# Which ninefold change is which?

Transmission-line model of a metal contact on n-type material close to germanium, 1.9 µm wide. C is the contact as calculated, with sheet resistance $R_s = 300$ Ω. For the other two curves I raised one input ninefold: the specific contact resistance $\rho_c$ in one, $R_s$ in the other. I forgot to label which.

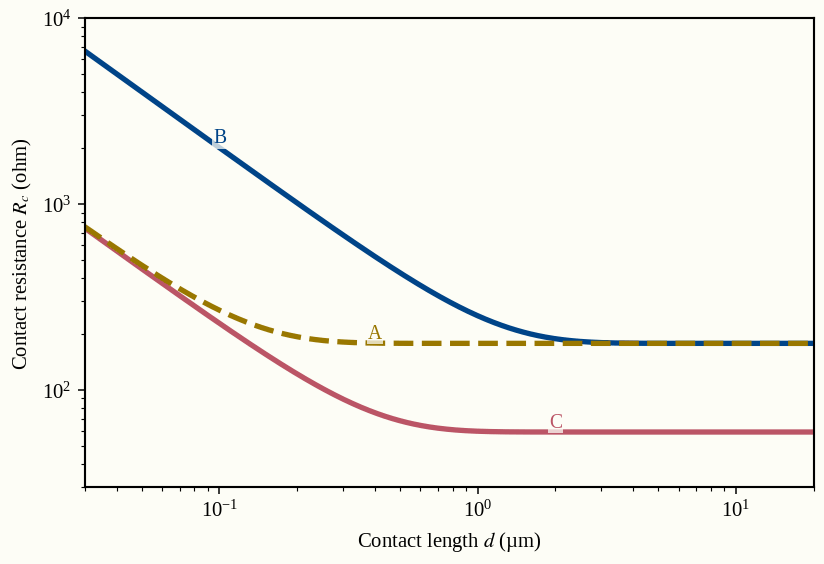

On the right, A and B lie on top of each other. My contact is 13 µm long, so its contact resistance $R_c$ is the same in both cases. To separate them at that length I'd vary the gap between two contacts: the total resistance grows with the gap in proportion to $R_s$. But the figure has its own clue. On the left, A leaves B and joins C instead.

Explanation to test: a short contact conducts through its whole area, so with width $W$ and length $d$,

$$R_c \approx \frac{\rho_c}{Wd}.$$

$R_s$ has dropped out. In a long contact the current enters only near the edge, within the transfer length $\sqrt{\rho_c/R_s}$, and

$$R_c \approx \frac{\sqrt{\rho_c R_s}}{W}.$$

Only the product counts here, so either ninefold change gives a factor of 3.

Quick sum on B. At $d = 0.1$ µm, on the straight part, I read about 2000 Ω:

$$\rho_c \approx 2000 \times 1.9 \times 0.1 = 380\ \Omega\,\mu\mathrm{m}^2.$$

The plateau is near 180 Ω:

$$R_s \approx \frac{(180 \times 1.9)^2}{380} \approx 310\ \Omega.$$

That is the original sheet resistance, within reading error. B is therefore the curve with the raised $\rho_c$, and A has the raised $R_s$. One point on the slope and one on the plateau fix both inputs.

Next case, before running it: raise both ninefold. The slope depends on $\rho_c$ alone, so the new curve must start on B. The transfer length depends on the ratio, which is unchanged, so it must bend at the same $d$ as C. It should level out three times higher than the plateau A and B share. I've pencilled it in: C, lifted by a factor of 9, with no sideways shift.

The run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
